# Wall energy and the magnetisation curve of a type I sphere

**Student:** The magnetisation curve of a type I ellipsoid comes from a mixture of normal and superconducting domains, yet it contains neither their size nor the energy of the walls between them. Where did the walls go?

**Lecturer:** We can find the step by writing the free energy with the walls in it. Use SI units and a fixed temperature. The uniform applied field $H_0$ points along $z$, a principal axis of the ellipsoid with demagnetising factor $N$. The sample has volume $V$ and its normal phase is nonmagnetic. We set $\mathbf B=0$ in the superconducting phase and treat the walls as sharp, so the penetration depth and the wall thickness must be small compared with the width of each domain. The outer surface has no energy of its own. Measured from the normal state in the same field, the Gibbs energy is

$$G=\int\frac{|\mathbf B-\mu_0\mathbf H_0|^2}{2\mu_0}\,d^3r-\frac{\mu_0H_c^2}{2}V_s+\sigma A_w,\qquad \sigma=\frac{\mu_0H_c^2}{2}\,\delta. \tag{1}$$

The integral runs over all space, $H_c$ is the thermodynamic critical field, $V_s$ the superconducting volume and $A_w$ the wall area. The wall energy per area $\sigma$ defines a length $\delta$, positive for a type I superconductor. Equilibrium minimises $G$, and the moment per volume $M$ follows from $dG=-\mu_0VM\,dH_0$. The assumption you are looking for is $\delta=0$.

## Where the assumption enters

**Student:** Then (1) without its last term should give the curve.

**Lecturer:** Write $g=G/(\mu_0H_c^2V)$, $h=H_0/H_c$ and $m=M/H_c$. Let a normal fraction $\eta$ carry a uniform induction $B_n=\mu_0H_ch_n$ along $z$, so that the mean induction is $\mu_0H_cb$ with $b=\eta h_n$. Averaged over the domains, the sample is a uniformly magnetised ellipsoid with internal field $H_i=H_0-NM$, and therefore $b=h+(1-N)m$.

For this averaged field, $\mathbf B-\mu_0\mathbf H_0=\mu_0(\mathbf H_d+\mathbf M)$ is divergence-free and the demagnetising field $\mathbf H_d$ is a gradient, so their scalar product integrates to zero. What remains of the field integral is $\tfrac12\mu_0(1-N)M^2V$. The variance of the induction inside the sample adds $\tfrac12(b^2/\eta-b^2)$ to $g$. With the condensation energy,

$$g_0=-\frac{1-\eta}{2}+\frac{b^2(1-\eta)}{2\eta}+\frac{(b-h)^2}{2(1-N)}. \tag{2}$$

**Student:** Minimising over $\eta$ gives $b=\eta$, so $h_n=1$. For $0<N<1$ and $1-N<h<1$, minimising over $b$ then gives

$$\eta_0=\frac{h-(1-N)}{N},\qquad m_0=-\frac{1-h}{N},\qquad g_0^{\min}=-\frac{(1-h)^2}{2N}, \tag{3}$$

and $H_i=H_c$. At lower fields the minimum is the Meissner state, $b=\eta=0$, with $H_i=-M=H_0/(1-N)$. Flux enters at $H_0=(1-N)H_c$. That is $2H_c/3$ for a sphere, $H_c/2$ for a transverse cylinder, and zero in the limit $N\to1$ of a slab perpendicular to the field. The area under $-M(H_0)$ consists of two triangles and equals $\tfrac12(1-N)H_c^2+\tfrac12NH_c^2=\tfrac12H_c^2$.

But we dropped two things. Besides the walls, we left out the ripple of the field outside the sample, where the flux leaves the separate domains.

**Lecturer:** The second omission follows from the first. We shall find that the ripple energy is proportional to the period of the pattern. With $\delta=0$ the pattern can be made arbitrarily fine at no cost, and the ripple energy goes to zero with the period. That is why (2) contains no length.

## Putting the walls back

**Student:** Still, a wall energy is a surface term. For a sphere of radius $R$ I expect a correction of relative order $\delta/R$.

**Lecturer:** That would need a wall area of order $R^2$, and hence domains as large as the sphere. We have to let the energy choose the period. Take $N=1/3$ and a model pattern of straight laminae perpendicular to $x$, with a single period $a\ll R$ and normal layers of width $\eta a$. We keep the leading order in $a/R$. Each period has two walls, so the wall energy per volume is $2\sigma/a$, which contributes $\delta/a$ to $g$.

For the ripple, expand the induction inside the sphere in a Fourier series:

$$B_z(x)=B_n\Big[\eta+\sum_{j=1}^\infty c_j\cos k_jx\Big],\qquad c_j=\frac{2\sin\pi j\eta}{\pi j},\qquad k_j=\frac{2\pi j}{a}.$$

The constant term produces the averaged field that is already in (2). Each harmonic produces a potential field outside, fixed by continuity of the normal component of $\mathbf B$.

**Student:** On a curved surface that meets the laminae at a different angle at each point?

**Lecturer:** Since $a\ll R$, we replace the surface near each point by its tangent plane, with outward unit normal $\mathbf n$. There the $j$th harmonic has a normal component of amplitude $\beta=B_nc_jn_z$ and a wavenumber along the plane of $q=k_j\sqrt{1-n_x^2}$. Let $s$ be the coordinate along that wavevector and $t$ the height above the plane. The decaying solution of Laplace's equation has normal component $\beta e^{-qt}\cos qs$ and tangential component $\beta e^{-qt}\sin qs$. Its energy per area is

$$\int_0^\infty\frac{\beta^2e^{-2qt}}{2\mu_0}\,dt=\frac{\beta^2}{4\mu_0q}.$$

Cross terms between different harmonics, and between a harmonic and the averaged field, vanish on averaging over a period.

**Student:** But $q$ vanishes at the two points where the laminae are tangent to the sphere.

**Lecturer:** So does $n_z$. Take polar angles about the $x$ axis, with $n_x=\cos\theta$ and $n_z=\sin\theta\cos\varphi$. Then $n_z^2/\sqrt{1-n_x^2}=\sin\theta\cos^2\varphi$, which goes to zero at both points, and

$$\oint\frac{n_z^2}{\sqrt{1-n_x^2}}\,dA=R^2\int_0^\pi\sin^2\theta\,d\theta\int_0^{2\pi}\cos^2\varphi\,d\varphi=\frac{\pi^2R^2}{2}.$$

Summing the harmonics gives the ripple energy

$$E_r=\frac{\pi^2R^2B_n^2}{8\mu_0}\sum_{j=1}^\infty\frac{c_j^2}{k_j}=\frac{B_n^2R^2a}{4\pi\mu_0}\,S(\eta),\qquad S(\eta)=\sum_{j=1}^\infty\frac{\sin^2\pi j\eta}{j^3}. \tag{4}$$

Divide by $\mu_0H_c^2V$ with $V=4\pi R^3/3$ and add the walls. The term missing from (2) is

$$g_1=\frac{\delta}{a}+\frac{3h_n^2S(\eta)}{16\pi^2}\,\frac{a}{R}. \tag{5}$$

**Student:** The walls favour a long period and the ripple a short one. At the minimum the two terms are equal. Writing $u=\sqrt S$, I get

$$a=\frac{4\pi}{h_nu}\sqrt{\frac{\delta R}{3}},\qquad g_1=\varepsilon\,h_n\,u(\eta),\qquad \varepsilon=\frac{1}{2\pi}\sqrt{\frac{3\delta}{R}}. \tag{6}$$

So the small parameter is of order $\sqrt{\delta/R}$, and my estimate had the wrong power. But I object to your field. Its tangential component jumps at the mouth of each normal layer, and that would need a current sheet on normal metal.

**Lecturer:** It is a trial field. It is divergence-free and vanishes in the superconducting phase, and equilibrium is the minimum of (1) over all such fields and all patterns. To the order in $a/R$ that we keep, $g_0+g_1$ is therefore an upper bound on the equilibrium value of $g$. A bound on a function does not bound its derivative, so the corrections to the magnetisation will be those of the straight-lamina model.

## The first correction

**Student:** Now $\eta$ and $b$ both shift. Must we minimise again?

**Lecturer:** Not for the energy to first order. Because $g_0$ is stationary at the solution (3), those shifts change it at order $\varepsilon^2$. We evaluate $g_1$ at $h_n=1$ and $\eta_0=3h-2$, and then use $m=-dg/dh$:

$$g=-\frac32(1-h)^2+\varepsilon u(\eta_0),\qquad m=-3(1-h)+\Delta m,\qquad \Delta m=-3\varepsilon u'(\eta_0). \tag{7}$$

A prime denotes a derivative with respect to $\eta$. The internal field becomes $H_i=H_c[1+\varepsilon u'(\eta_0)]$, so it now varies along the curve.

**Student:** And does the field in the normal layers stay at $H_c$?

**Lecturer:** It shifts too. Put $h_n=b/\eta$ in (6) and set the derivative of $g_0+g_1$ with respect to $\eta$ to zero at fixed $b$. This gives $h_n^2=1+2\varepsilon h_n(u'-u/\eta)$. The mean induction shifts by $\Delta b=\tfrac23\Delta m$, and $\eta=b/h_n$. To first order,

$$h_n=1+\varepsilon\Big(u'-\frac{u}{\eta_0}\Big),\qquad \Delta\eta=\varepsilon\,[\,u-(2+\eta_0)u'\,], \tag{8}$$

with $u$ and $u'$ taken at $\eta_0$.

**Student:** I cannot read the sign of $\Delta m$ from that series.

**Lecturer:** Differentiate it. For $0<\eta<1$,

$$S'=\pi\sum_{j=1}^\infty\frac{\sin2\pi j\eta}{j^2},\qquad S''=2\pi^2\sum_{j=1}^\infty\frac{\cos2\pi j\eta}{j}=-2\pi^2\ln(2\sin\pi\eta).$$

The function $S'$ starts from zero, rises until $\eta=1/6$, and falls back to zero at $\eta=1/2$. It is thus positive on the first half of the interval, and since $S(1-\eta)=S(\eta)$ it is negative on the second half. As $u'=S'/(2u)$, the sphere is more diamagnetic than (3) predicts for $\eta_0<1/2$ and less diamagnetic for $\eta_0>1/2$.

At the midpoint $\Delta m$ vanishes and the curve is steeper. The odd terms of the series give $S(1/2)=\tfrac78\zeta(3)$, where $\zeta$ is the Riemann zeta function, and $S''(1/2)=-2\pi^2\ln2$. Differentiating (7),

$$\left.\frac{dm}{dh}\right|_{\eta_0=1/2}=3(1+K\varepsilon),\qquad K=-3u''(1/2)=\frac{3\pi^2\ln2}{\sqrt{7\zeta(3)/8}}. \tag{9}$$

The constant $K$ equals 20.0.

**Student:** Then I follow (7) to $\eta_0=0$ and read off the new entry field.

**Lecturer:** That would leave the range of our premises. By (6), $a/R=8\pi^2\varepsilon/(3u)$ at leading order, and $u$ goes to zero at both ends of the interval, so $a\ll R$ fails there. Equations (7) to (9) require $u\gg8\pi^2\varepsilon/3$, layers wide compared with the walls and the penetration depth, and $|\Delta\eta|$ small compared with both $\eta_0$ and $1-\eta_0$. They describe the interior of the intermediate range and do not determine the entry field.

**Student:** Without the ends of the curve, we seem to have lost the area rule.

**Lecturer:** It follows from (1) for any pattern. At $h=0$ the field and wall terms cannot be negative, so the minimum is the fully superconducting sample, with $g=-1/2$. At $h\ge1$ a superconducting region has energy density $\tfrac12\mu_0(H_0^2-H_c^2)\ge0$ and no other term is negative, so the minimum is the normal sample, with $g=0$. Neither state has walls. The equilibrium $g$ is continuous in $h$, even where $m$ jumps, and therefore

$$-\int_0^{H_c}M\,dH_0=H_c^2\,[g(1)-g(0)]=\frac{H_c^2}{2}$$

for any $\delta\ge0$. The correction (7) agrees with this: it is odd about $\eta_0=1/2$, so the area gained on one side is lost on the other.

## The size of the correction

**Student:** How much does this amount to for a tin sphere at 3 K?

**Lecturer:** We represent it by a model type I sphere of radius 5 mm. At that temperature we assume a critical field $\mu_0H_c$ of 10 mT and a wall parameter $\delta$ of 500 nm, with the wall thickness and the penetration depth of order $\delta$ or less. The numbers that follow belong to this model and are not properties of tin.

Without wall energy, flux enters at 6.67 mT. Your estimate $\delta/R$ is 1.0 × 10⁻⁴, whereas $\varepsilon$ is 0.00276, which is 27.6 times as large.

For the quarter points, sorting the terms of the series by $j$ modulo 4 gives $S(1/4)=S(3/4)=\tfrac{35}{64}\zeta(3)$ and $S'(1/4)=-S'(3/4)=\pi C$, where $C=\sum_{l\ge0}(-1)^l/(2l+1)^2$ is Catalan's constant. With $M_0=H_cm_0$ and $\Delta M=H_c\Delta m$, equations (3), (6) and (7) give:

| $\eta_0$ | $\mu_0H_0$ (mT) | $a$ (mm) | $\mu_0M_0$ (mT) | $\mu_0\Delta M$ (mT) | $\Delta M/M_0$ (%) |
|---|---|---|---|---|---|
| 1/4 | 7.50 | 0.447 | −7.50 | −0.147 | 2.0 |
| 1/2 | 8.33 | 0.354 | −5 | 0 | 0 |
| 3/4 | 9.17 | 0.447 | −2.50 | 0.147 | −5.9 |

At the midpoint, by (8), the field in the normal layers lies 0.57 % below $H_c$. By (9), the slope of the curve there exceeds its ideal value of 3 by 5.5 %.

**Student:** Do those rows satisfy your premises? And is first order enough, with a coefficient as large as $K$?

**Lecturer:** Over the three rows, $a/R$ is at most 0.089, and the narrowest layer is 220 times as wide as $\delta$. The shift $|\Delta\eta|$ is at most 6.3 % of the smaller of $\eta_0$ and $1-\eta_0$. To check the expansion, we can solve the stationarity conditions of $g_0+g_1$ numerically without expanding in $\varepsilon$, keeping forty terms of $S$. At the field of the first row this gives a value of $\mu_0\Delta M$ of −0.153 mT, against −0.147 mT at first order.

The plot below shows this numerical value as a point, together with the first-order correction $\mu_0\Delta M$ from (7) against the applied field, for $\mu_0H_c$ = 10 mT and $\delta$ = 500 nm. The correction changes sign at $\eta_0=1/2$: the walls make the sphere more diamagnetic below that point and less diamagnetic above it. Raising the radius from 5 mm to 20 mm only halves the correction.

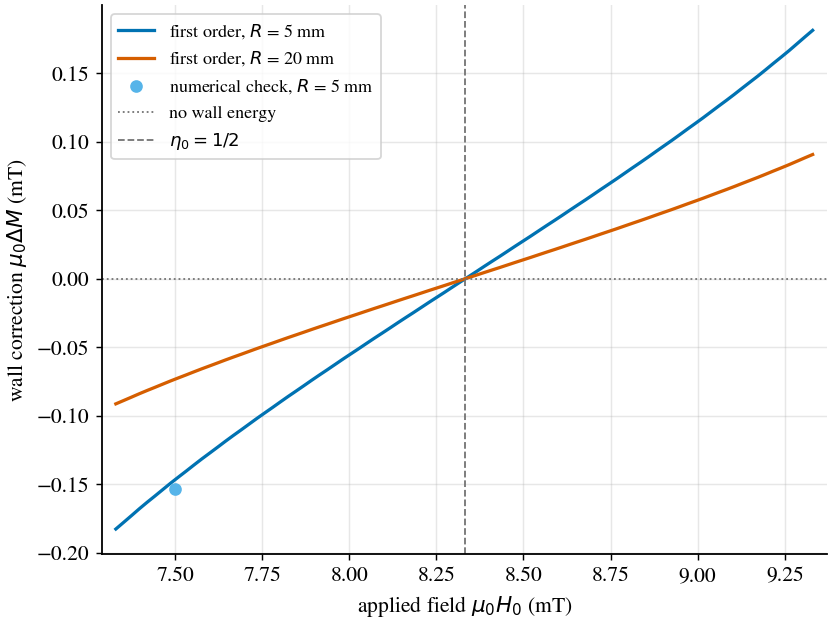

**Student:** So in this model the walls change the magnetisation at the quarter points by a few percent, although $\delta$ is 1.0 × 10⁻⁴ of the radius. How large must the sphere be for the slope at the midpoint to be within one percent of 3?

**Lecturer:** The excess $K\varepsilon$ falls as $R^{-1/2}$. Requiring $K\varepsilon\le1/100$ in (9) gives $R\ge3\delta\,(100K/2\pi)^2$, which for the assumed wall parameter is a radius of 152 mm.